\section*{When flattening a bowed wafer becomes a stretching problem}

\paragraph{The question.}
A fused silica wafer, 200 $\mu$m thick with a bow of 800 $\mu$m, is pulled flat onto a rigid, frictionless surface. Does the elastic energy go mainly into bending or into stretching, and how does the answer respond when I change one thing at a time? The changes are:
\begin{enumerate}
\item[(a)] the wafer is thinned to 100 $\mu$m, with its stress-free bow kept;
\item[(b)] the bow is reduced to 400 $\mu$m;
\item[(c)] the wafer radius is halved, with the bow kept;
\item[(d)] the wafer radius is halved by cutting a smaller disc from the same shell, with the curvature kept;
\item[(e)] the rim is prevented from sliding in the plane.
\end{enumerate}
For each one I want the sign and size of the response, first by reasoning and then by calculation.

\paragraph{Model and conventions.}
I treat the wafer as a thin, homogeneous, isotropic, linearly elastic plate of thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$. Its radius is $R$. The stress-free midplane is a shallow spherical cap,
\begin{equation}
w_0(r)=d\left(1-\frac{r^2}{R^2}\right),\qquad d\ll R ,
\end{equation}
so the bow $d$ is the height of the centre above the plane of the rim. The final midplane is flat everywhere. Energies are means per unit wafer area, tension is positive, and $u(r)$ is the outward in-plane displacement. I keep the leading order in the slope.

For numbers I assume $E=70$ GPa, $\nu=0.2$ and $R=100$ mm. The numerical results therefore belong to this model plate.

\paragraph{Bending energy.}
Flattening removes the curvature $\kappa=2d/R^2$ in every in-plane direction. At distance $z$ from the midplane this gives an equal biaxial strain of magnitude $\kappa|z|$. An equal biaxial strain $\varepsilon$ in plane stress stores $E\varepsilon^2/(1-\nu)$ per unit volume, so
\begin{equation}
U_b=\int_{-h/2}^{h/2}\frac{E\kappa^2z^2}{1-\nu}\,dz
=\frac{Eh^3d^2}{3(1-\nu)R^4}.
\label{eq:bend}
\end{equation}
The midplane strain is independent of $z$. Its product with the bending strain is odd in $z$ and integrates to zero, so the stretching energy simply adds to $U_b$.

\paragraph{Stretching energy.}
The midplane strains after flattening are
\begin{equation}
\varepsilon_r=u'-\frac{(w_0')^2}{2}=u'-\frac{2d^2r^2}{R^4},\qquad
\varepsilon_\theta=\frac{u}{r}.
\end{equation}
Eliminating $u$ gives $(r\varepsilon_\theta)'-\varepsilon_r=2d^2r^2/R^4$. I insert Hooke's law, $E\varepsilon_r=\sigma_r-\nu\sigma_\theta$ and $E\varepsilon_\theta=\sigma_\theta-\nu\sigma_r$, together with in-plane equilibrium, $\sigma_\theta=(r\sigma_r)'$. The terms in $\nu$ cancel and leave
\begin{equation}
r\,(\sigma_r+\sigma_\theta)'=\frac{2Ed^2r^2}{R^4}.
\end{equation}
Since $\sigma_r+\sigma_\theta=(r^2\sigma_r)'/r$, two integrations give $\sigma_r$. Finite stress at the centre and a traction-free rim, $\sigma_r(R)=0$, fix the constants:
\begin{equation}
\sigma_r=\frac{Ed^2}{4R^4}(r^2-R^2),\qquad
\sigma_\theta=\frac{Ed^2}{4R^4}(3r^2-R^2).
\label{eq:stress}
\end{equation}
The centre is compressed, and the rim is in hoop tension. Averaging the membrane energy over the disc gives
\begin{equation}
U_s=\frac{2}{R^2}\int_0^R\frac{h}{2E}
\left(\sigma_r^2+\sigma_\theta^2-2\nu\sigma_r\sigma_\theta\right)r\,dr
=\frac{Ehd^4}{24R^4}.
\label{eq:stretch}
\end{equation}
The Poisson ratio drops out because the mean of $\sigma_r\sigma_\theta$ is zero.

\paragraph{The result.}
Dividing (\ref{eq:stretch}) by (\ref{eq:bend}),
\begin{equation}
\rho\equiv\frac{U_s}{U_b}=\frac{(1-\nu)d^2}{8h^2}.
\label{eq:ratio}
\end{equation}
The two energies are equal at the bow
\begin{equation}
d_c=h\sqrt{\frac{8}{1-\nu}} .
\label{eq:cross}
\end{equation}
A larger bow makes flattening mainly a stretching problem. For reasoning I use the strains behind (\ref{eq:ratio}): the bending strain at the wafer faces is $\kappa h/2=hd/R^2$, while the hoop strain at the rim is $d^2/(2R^2)$. Their quotient is $d/(2h)$, and energies go as strain squared.

\paragraph{Starting point.}
For the unchanged wafer, $d_c=632$ $\mu$m. The actual bow is larger, so stretching leads, with $\rho=1.60$. The energies are $U_b=1.49$ mJ/m$^2$ and $U_s=2.39$ mJ/m$^2$.

The stretching curve rises more steeply with the bow than the bending curve and crosses it at $d_c$. Both energies are plotted for a free rim, with $h=200$ $\mu$m, $R=100$ mm, $E=70$ GPa and $\nu=0.2$ held fixed. Bending leads to the left of the crossing, stretching to the right.

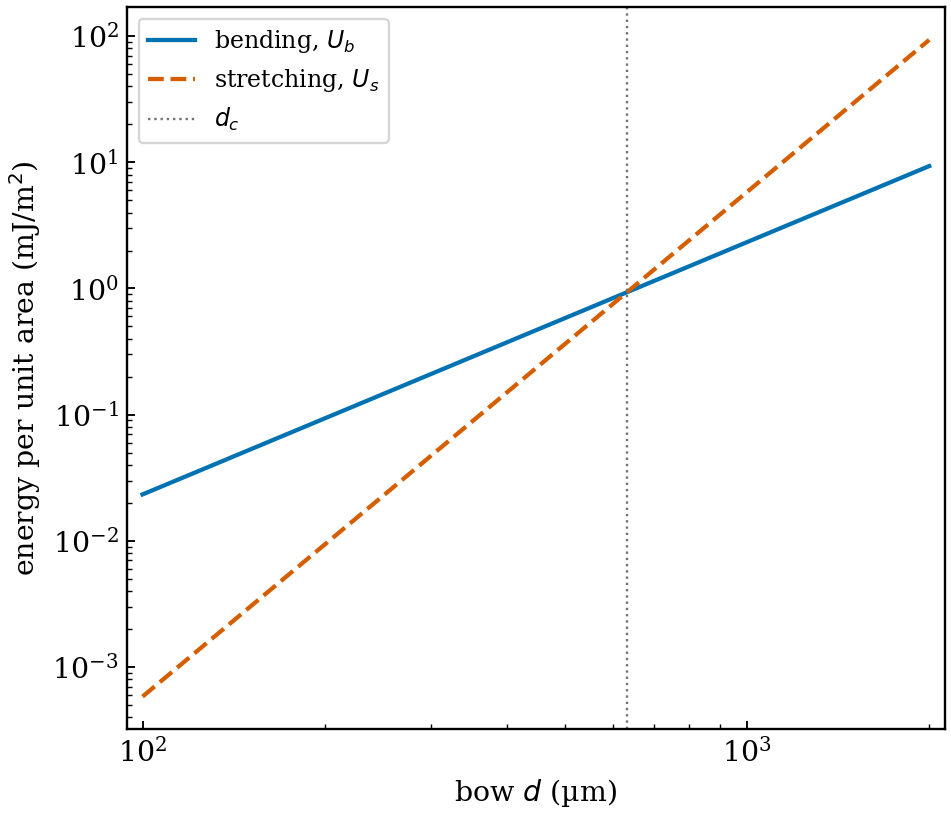

The total $U=U_b+U_s$ also has a direct meaning for bonding. With a work of adhesion $W$ per unit area, the fully bonded flat state has lower energy than the separated, relaxed wafer if $W>U$. I therefore track both $\rho$ and $U$.

\paragraph{(a) Thinner wafer, same bow.}
\emph{Reasoning.} The rim must still gain the same length, so the stretching strain stays. The faces are closer to the midplane, so the bending strain falls. The stretching share must rise. The total must nevertheless fall, since both energies increase with $h$.

\emph{Calculation.} Halving $h$ divides $U_b$ by 8 and $U_s$ by 2, so $\rho$ is multiplied by 4, to 6.40. The total falls to 0.356 of its starting value. Thinning makes the wafer easier to flatten and at the same time makes the task more of a stretching problem.

\paragraph{(b) Smaller bow, same thickness.}
\emph{Reasoning.} Bending strain is linear in $d$, and stretching strain is quadratic. Both energies fall, stretching faster, so $\rho$ falls. The new bow lies below $d_c$, so the leading term must change.

\emph{Calculation.} Halving $d$ divides $U_b$ by 4 and $U_s$ by 16. The ratio is divided by 4 and becomes 0.400: bending now leads. The total falls to 0.135 of its starting value.

\paragraph{(c) Smaller radius, same bow.}
\emph{Reasoning.} Both strains contain the same factor $1/R^2$. They rise together, and the ratio cannot respond. The total rises because the same height is now packed into a shorter span.

\emph{Calculation.} At $R=50$ mm both energy densities are multiplied by 16. The ratio remains 1.60, while the total becomes 62.1 mJ/m$^2$.

\paragraph{(d) Smaller disc from the same shell.}
\emph{Reasoning.} This is also a halved radius, but now the curvature is fixed and the bow is not. The bending strain $\kappa h/2$ stays. The rim strain, written as $\kappa^2R^2/8$, falls. So $\rho$ must fall, although $R$ does not appear in (\ref{eq:ratio}); it enters through $d=\kappa R^2/2$.

\emph{Calculation.} Substituting this bow gives
\begin{equation}
\rho=\frac{(1-\nu)\kappa^2R^4}{32h^2}.
\label{eq:curv}
\end{equation}
Halving $R$ reduces the bow to 200 $\mu$m and divides the ratio by 16, to 0.100. The bending energy density is unchanged, and the total falls to 1.64 mJ/m$^2$. Independence of $R$ is thus a statement about fixed bow.

\paragraph{(e) Rim held in the plane.}
\emph{Reasoning.} With a free rim, (\ref{eq:stress}) gives an outward rim displacement $u(R)=R\sigma_\theta(R)/E=d^2/(2R)$. I now hold $u(R)=0$ and leave the interior frictionless. The free solution minimises the stretching energy, so a constraint that excludes it must raise $U_s$. The curvature removed is the same, so $U_b$ stays and $\rho$ rises.

\emph{Calculation.} I push the rim back by adding the uniform biaxial strain $-d^2/(2R^2)$. Its stress is uniform and keeps the plate in equilibrium. The cross term with the free solution is proportional to the mean of $\sigma_r+\sigma_\theta$, which is zero by (\ref{eq:stress}). The added energy is therefore
\begin{equation}
\Delta U_s=\frac{Eh}{1-\nu}\left(\frac{d^2}{2R^2}\right)^2
=\frac{Ehd^4}{4(1-\nu)R^4},
\end{equation}
and the held rim gives
\begin{equation}
\frac{U_s^{\rm held}}{U_s}=1+\frac{6}{1-\nu},\qquad
\rho^{\rm held}=\frac{(7-\nu)d^2}{8h^2}.
\label{eq:held}
\end{equation}
The stretching energy is multiplied by 8.50, and the ratio becomes 13.6. The total rises by a factor of 5.62.

\paragraph{The answers side by side.}
Energies are in mJ/m$^2$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $U_b$ & $U_s$ & $U$ & $\rho$ \\
\hline
Start & 1.49 & 2.39 & 3.88 & 1.60 \\
(a) half thickness & 0.187 & 1.19 & 1.38 & 6.40 \\
(b) half bow & 0.373 & 0.149 & 0.523 & 0.400 \\
(c) half radius, same bow & 23.9 & 38.2 & 62.1 & 1.60 \\
(d) half radius, same curvature & 1.49 & 0.149 & 1.64 & 0.100 \\
(e) held rim & 1.49 & 20.3 & 21.8 & 13.6 \\
\hline
\end{tabular}
\end{center}

\paragraph{Small changes: thickness or bow?}
The same result tells me which small reduction lowers the total more. With a free rim and fixed $R$, weighting the powers of $h$ and $d$ by their energy shares gives
\begin{equation}
\frac{\partial\ln U}{\partial\ln h}=\frac{3+\rho}{1+\rho},\qquad
\frac{\partial\ln U}{\partial\ln d}=\frac{2+4\rho}{1+\rho}.
\label{eq:small}
\end{equation}
The bow has the stronger effect when $\rho>1/3$. At the starting point the two exponents are 1.77 for thickness and 3.23 for bow. To first order, a one percent reduction in thickness lowers $U$ by 1.77 percent, and a one percent reduction in bow lowers it by 3.23 percent. For this model wafer, I gain more per percent by reducing the bow.